# Uniaxial magnetic anisotropy in second order of the spin–orbit coupling

## Premises

Independent electrons fill the lowest levels of

$$H=H_0+\xi\,\mathbf L\cdot\mathbf S .$$

Here $\mathbf L$ is the orbital angular momentum in the d shell of one atom and $\mathbf S=\boldsymbol\sigma/2$ is the spin. Both are in units of $\hbar$, so the coupling constant $\xi$ is an energy. Four premises are used.

1. $H_0$ conserves the spin component along a unit vector $\mathbf n$. Majority spins (↑) point along $\mathbf n$ and minority spins (↓) against it.
2. The orbitals of $H_0$ are real. They and their energies may depend on the spin label, but not on $\mathbf n$.
3. The temperature is zero and the electron number is fixed. The energy $E(\mathbf n)$ is the sum of the occupied levels.
4. A gap separates the occupied states $o$ of $H_0$ from the empty states $u$, so $E_u-E_o>0$. The energy is expanded to second order in $\xi$, taken as small against this gap.

The anisotropy energy is $K=E_x-E_z$, where $E_x$ and $E_z$ are the energies for $\mathbf n$ along $x$ and along $z$. Positive $K$ favours $z$. In a matrix element of $\mathbf L$ alone, $o$ and $u$ stand for the orbital parts of the states.

## Problem 1. Which orbitals does L connect?

Show that the matrix elements of $\mathbf L$ between real orbitals are imaginary. Then find

$$w_{ab}=|\langle a|L_z|b\rangle|^2-|\langle a|L_x|b\rangle|^2$$

for the five d orbitals

$$\phi_1=\frac{2z^2-x^2-y^2}{2\sqrt3},\quad \phi_2=xz,\quad \phi_3=yz,\quad \phi_4=\frac{x^2-y^2}{2},\quad \phi_5=xy .$$

A common radial factor, not written, makes them orthonormal.

> **Predict first.** Can a real orbital have a nonzero mean angular momentum?

**Solution.** The operator $\mathbf L=-i\,\mathbf r\times\nabla$ is $-i$ times a real operator. Between real orbitals, therefore,

$$\langle a|\mathbf L|b\rangle=i\,\boldsymbol\ell_{ab},\qquad \boldsymbol\ell_{ab}\ \text{real}. \tag{1}$$

A diagonal element of a Hermitian operator is also real, so $\boldsymbol\ell_{aa}=0$: the mean angular momentum vanishes.

The operators $L_z=-i(x\partial_y-y\partial_x)$ and $L_x=-i(y\partial_z-z\partial_y)$ leave the radial factor unchanged. Differentiating the polynomials gives

$$L_z\phi_1=0,\quad L_z\phi_2=i\phi_3,\quad L_z\phi_3=-i\phi_2,\quad L_z\phi_4=2i\phi_5,\quad L_z\phi_5=-2i\phi_4,$$

$$L_x\phi_1=-i\sqrt3\,\phi_3,\quad L_x\phi_2=-i\phi_5,\quad L_x\phi_3=i(\sqrt3\,\phi_1+\phi_4),\quad L_x\phi_4=-i\phi_3,\quad L_x\phi_5=i\phi_2 .$$

Five pairs have a nonzero $w_{ab}=w_{ba}$:

| Pair | Orbitals | Connected by | $w_{ab}$ |
|---|---|---|---|
| 4, 5 | $x^2-y^2$, $xy$ | $L_z$ | $+4$ |
| 2, 3 | $xz$, $yz$ | $L_z$ | $+1$ |
| 1, 3 | $z^2$, $yz$ | $L_x$ | $-3$ |
| 2, 5 | $xz$, $xy$ | $L_x$ | $-1$ |
| 3, 4 | $yz$, $x^2-y^2$ | $L_x$ | $-1$ |

## Problem 2. How does the spin direction enter?

Find $|\langle o|\mathbf L\cdot\mathbf S|u\rangle|^2$ for equal spins and for opposite spins, with $\mathbf n$ arbitrary.

> **Predict first.** Which components of $\mathbf L$ accompany a spin flip: the one along $\mathbf n$, or the two across it?

**Solution.** Choose right-handed axes $x'$, $y'$, $\mathbf n$. In the basis (↑, ↓) the Pauli matrices give

$$\mathbf L\cdot\mathbf S=\frac12\begin{pmatrix}L_n & L_{x'}-iL_{y'}\\ L_{x'}+iL_{y'} & -L_n\end{pmatrix}.$$

The component along $\mathbf n$ keeps the spin, and the two transverse components flip it. For equal spins, Eq. (1) gives

$$|\langle o|\mathbf L\cdot\mathbf S|u\rangle|^2=\tfrac14(\mathbf n\cdot\boldsymbol\ell_{ou})^2 . \tag{2}$$

For opposite spins the element is $\tfrac12(i\ell_{x'}\pm\ell_{y'})$. Because $\boldsymbol\ell_{ou}$ is real, its squared modulus is $\tfrac14(\ell_{x'}^2+\ell_{y'}^2)$, with no cross term. Thus

$$|\langle o|\mathbf L\cdot\mathbf S|u\rangle|^2=\tfrac14\left[|\boldsymbol\ell_{ou}|^2-(\mathbf n\cdot\boldsymbol\ell_{ou})^2\right]. \tag{3}$$

By premise 2, $|\boldsymbol\ell_{ou}|^2$ does not depend on $\mathbf n$. The direction enters Eqs. (2) and (3) through the same term, with opposite signs.

## Problem 3. Which pairs of states change the energy?

Expand the sum of the occupied levels to second order in $V=\xi\,\mathbf L\cdot\mathbf S$.

> **Predict first.** Two occupied levels repel each other. What happens to their sum?

**Solution.** The first-order shift is $V_{oo}=\pm\tfrac12\xi\langle o|L_n|o\rangle$, which vanishes by Problem 1. In Rayleigh–Schrödinger perturbation theory the second-order shift of a nondegenerate level $o$ is

$$\sum_{k\ne o}\frac{|V_{ok}|^2}{E_o-E_k}.$$

If $k$ is also occupied, its own shift contains the same numerator over the opposite denominator. The two terms cancel in the sum.

For a degenerate level, the summed shifts in each order are the trace of an effective Hamiltonian within that level, with $k$ running over states outside it. A trace does not depend on the basis, so the real orbitals may still be used. By premise 4, each degenerate level is wholly occupied or wholly empty.

The occupied–empty pairs remain:

$$E(\mathbf n)=E^{(0)}-\xi^2\sum_{o,u}\frac{|\langle o|\mathbf L\cdot\mathbf S|u\rangle|^2}{E_u-E_o}. \tag{4}$$

The unperturbed energy $E^{(0)}$ is independent of $\mathbf n$, and every coupled pair lowers the energy.

## Problem 4. Assemble the anisotropy formula

Find $K$. Then find the full angular dependence when $z$ is a fourfold rotation axis.

> **Predict first.** An occupied and an empty orbital are connected by $L_z$. Does the pair favour $z$ for equal spins, for opposite spins, or for both?

**Solution.** Define $s_{ou}=+1$ for equal spins and $s_{ou}=-1$ for opposite spins. Insert Eqs. (2) and (3) into Eq. (4), and collect everything independent of $\mathbf n$ in a constant $C$:

$$E(\mathbf n)=C-\frac{\xi^2}{4}\sum_{o,u}s_{ou}\frac{(\mathbf n\cdot\boldsymbol\ell_{ou})^2}{E_u-E_o}. \tag{5}$$

Subtracting the value for $\mathbf n$ along $z$ from the value for $\mathbf n$ along $x$ gives, under premises 1 to 4,

$$\boxed{K=E_x-E_z=\frac{\xi^2}{4}\sum_{o,u}s_{ou}\,\frac{|\langle o|L_z|u\rangle|^2-|\langle o|L_x|u\rangle|^2}{E_u-E_o}} \tag{6}$$

A pair connected by $L_z$ favours $z$ if the spins are equal. If they are opposite it favours $x$, because $L_z$ has to be transverse to $\mathbf n$ to flip the spin. For a pair connected by $L_x$ the preferences are reversed.

With a fourfold axis, rotating orbitals and spins together by a quarter turn about $z$ leaves the energy unchanged. The quadratic form in Eq. (5) then has equal $n_x^2$ and $n_y^2$ coefficients and no mixed terms. With $\theta$ the angle between $\mathbf n$ and $z$,

$$E(\mathbf n)=E_z+K\sin^2\theta .$$

Positive $K$ makes $z$ an easy axis, and negative $K$ makes $xy$ an easy plane.

## Problem 5. An interface Fe site without its oxygen bond

Model an Fe atom at an Fe/MgO interface as a d shell on a fourfold axis $z$, the interface normal. Assume six d electrons. Orbital $\phi_a$ has the energy $\varepsilon_a$ for minority spin and $\varepsilon_a-\Delta$ for majority spin, and $\varepsilon_4=0$ fixes the zero of energy. The parameters below are assumed, so all numerical results belong to the model.

| Assumed parameter | Value |
|---|---|
| $\varepsilon_1$ ($z^2$) | −0.2 eV |
| $\varepsilon_2=\varepsilon_3$ ($xz$, $yz$) | 0.8 eV |
| $\varepsilon_5$ ($xy$) | 0.5 eV |
| Exchange splitting $\Delta$ | 3 eV |
| Spin–orbit constant $\xi$ | 50 meV |

Write $K=\tfrac14\xi^2(A+B)$, with $A$ the sum over equal spins in Eq. (6) and $B$ the sum over opposite spins. Find both, using the subscript 0 for this unbonded site.

> **Predict first.** The majority shell is full. Does it drop out of the anisotropy?

**Solution.** Five electrons fill the majority levels and the sixth occupies 1↓. The gap to the lowest empty level, 4↓, is 0.20 eV.

There is no empty majority state, so equal-spin pairs must start from 1↓. The table of Problem 1 gives one such pair, (1↓, 3↓):

$$A_0=-\frac{3}{\varepsilon_2-\varepsilon_1}.$$

An occupied $a$↑ and an empty $b$↓ contribute $-w_{ab}/(\Delta+\varepsilon_b-\varepsilon_a)$ to $B$. The pairs (2↑, 3↓) and (3↑, 2↓), followed by (5↑, 2↓), (2↑, 5↓), (4↑, 3↓) and (4↑, 5↓), give

$$G=-\frac{2}{\Delta}+\frac{1}{\Delta+\varepsilon_2-\varepsilon_5}+\frac{1}{\Delta+\varepsilon_5-\varepsilon_2}+\frac{1}{\Delta+\varepsilon_2}-\frac{4}{\Delta+\varepsilon_5}.$$

Adding (1↑, 3↓), (5↑, 4↓) and (3↑, 4↓) completes the sum:

$$B_0=G+\frac{3}{\Delta+\varepsilon_2-\varepsilon_1}-\frac{4}{\Delta-\varepsilon_5}+\frac{1}{\Delta-\varepsilon_2}.$$

The numerators add to $-3$, so $B_0$ approaches $-3/\Delta$ for large $\Delta$. The full majority shell thus contributes through spin flips.

Numerically, $A_0$ = −3 eV⁻¹ and $B_0$ = −1.27 eV⁻¹, giving $K_0$ = −2.67 meV. The unbonded model site has an easy plane.

## Problem 6. Add the oxygen atom

Place an O atom on the $z$ axis. Represent it by one $p_z$ orbital, orthogonal to the d orbitals, which brings two more electrons. It has no exchange splitting, and $\mathbf L$ gives zero on it. Assume an O level $\varepsilon_p$ = −4 eV and a real Fe–O hopping energy $t$ = 1.5 eV, with the other parameters unchanged. Find the new levels and their occupation.

> **Predict first.** Which d orbital mixes with $p_z$, and which way does its level move?

**Solution.** A quarter turn about $z$ leaves $p_z$ and $\phi_1$ unchanged. It reverses the signs of $\phi_4$ and $\phi_5$, and turns $\phi_2$ and $\phi_3$ into each other up to a sign. By symmetry, $p_z$ therefore mixes with $\phi_1$ and with none of the other four.

For spin $\sigma$, put $\varepsilon_{1\downarrow}=\varepsilon_1$ and $\varepsilon_{1\uparrow}=\varepsilon_1-\Delta$. The two hybrid levels solve $(\varepsilon_{1\sigma}-\lambda)(\varepsilon_p-\lambda)=t^2$:

$$\lambda_{\sigma\pm}=\frac{\varepsilon_{1\sigma}+\varepsilon_p}{2}\pm R_\sigma,\qquad R_\sigma=\sqrt{\frac{(\varepsilon_{1\sigma}-\varepsilon_p)^2}{4}+t^2}.$$

Their eigenvectors are real, and the squared amplitude of $\phi_1$ in them is

$$q_{\sigma\pm}=\frac12\left(1\pm\frac{\varepsilon_{1\sigma}-\varepsilon_p}{2R_\sigma}\right).$$

| Hybrid | $\lambda$ (eV) | $q$ |
|---|---|---|
| ↑, bonding ($-$) | −5.15 | 0.371 |
| ↑, antibonding ($+$) | −2.05 | 0.629 |
| ↓, bonding ($-$) | −4.52 | 0.108 |
| ↓, antibonding ($+$) | 0.321 | 0.892 |

The minority antibonding level starts at $\varepsilon_1$ and rises with $t$. Setting $\lambda=0$ shows that it crosses level 4↓ at $t_c=\sqrt{\varepsilon_1\varepsilon_p}$ = 0.894 eV. At that point the gap closes and premise 4 is not met.

The assumed $t$ exceeds $t_c$. The eight electrons then fill the six majority states, the minority bonding state and 4↓. The empty states are the minority antibonding state, 2↓, 3↓ and 5↓, and the gap is 0.321 eV.

## Problem 7. The anisotropy of Fe bonded to O

Evaluate Eq. (6) for the bonded site, and check it by diagonalising $H$.

> **Predict first.** Orbital 4↓ is now occupied and 5↓ is empty. What sign does the table of Problem 1 suggest for $K$?

**Solution.** Since $\mathbf L$ acts on the Fe part of a hybrid, each hybrid pairs with orbital 3 with $w=-3q$. The equal-spin pairs are (4↓, 5↓), (4↓, 3↓) and the minority bonding state with 3↓:

$$A=\frac{4}{\varepsilon_5}-\frac{1}{\varepsilon_2}-\frac{3q_{\downarrow-}}{\varepsilon_2-\lambda_{\downarrow-}}.$$

Among the opposite-spin pairs, those in $G$ are unchanged. The pairs ending in 4↓ disappear, because that state is filled. Both majority hybrids connect to 3↓, and 3↑ connects to the empty antibonding state:

$$B=G+\frac{3q_{\uparrow+}}{\varepsilon_2-\lambda_{\uparrow+}}+\frac{3q_{\uparrow-}}{\varepsilon_2-\lambda_{\uparrow-}}+\frac{3q_{\downarrow+}}{\Delta+\lambda_{\downarrow+}-\varepsilon_2}.$$

For the check, write $H$ as a $12\times12$ matrix and sum its eight lowest eigenvalues for $\mathbf n$ along $x$ and along $z$. The difference contains all orders in $\xi$. Setting $t=0$ recovers the unbonded site, since the filled O level then adds a constant.

| Energy (meV) | Without the bond | With the bond |
|---|---|---|
| Equal spins, $\xi^2A/4$ | −1.88 | 4.18 |
| Opposite spins, $\xi^2B/4$ | −0.793 | 0.649 |
| $K$ from Eq. (6) | −2.67 | 4.83 |
| $K$ from diagonalisation | −2.61 | 4.67 |

The last two rows differ by the terms beyond second order. For the bonded site their ratio, diagonalisation over Eq. (6), is 0.9675. It becomes 0.9998 when $\xi$ is divided by 100.

In this model the Fe–O bond lifts the minority $z^2$ level above $x^2-y^2$, and the highest minority electron moves into $x^2-y^2$. This opens the equal-spin $L_z$ pair with $xy$, which contributes $\xi^2/\varepsilon_5$ = 5 meV. The easy plane of the unbonded site becomes an easy axis along the interface normal, with a second-order barrier $K$ = 4.83 meV between the directions $+z$ and $-z$.

The hopping energy $t$ is varied in the figure, which shows $K$ from diagonalisation and from Eq. (6) with the lowest eight levels occupied, at $\xi$ = 50 meV and with the other parameters unchanged. The easy plane survives a weak bond, and $K$ changes sign abruptly near $t_c$ = 0.894 eV, where the highest minority electron moves from $z^2$ to $x^2-y^2$. Equation (6) jumps at $t_c$, where the gap closes and premise 4 fails, but follows the diagonalisation closely on either side.

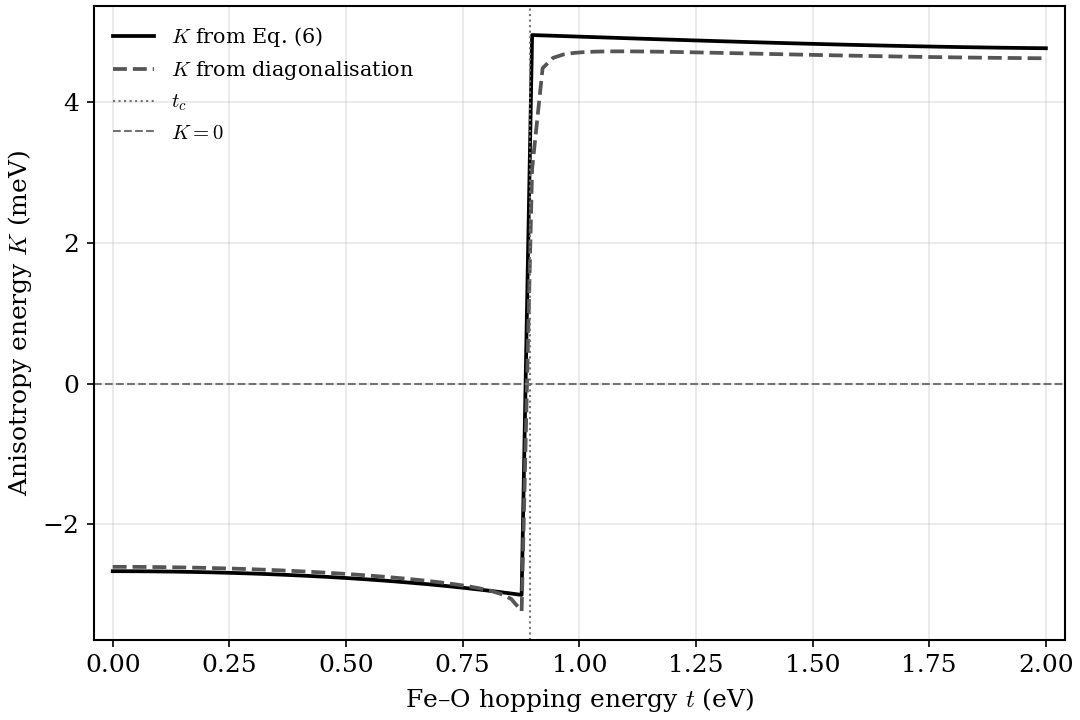

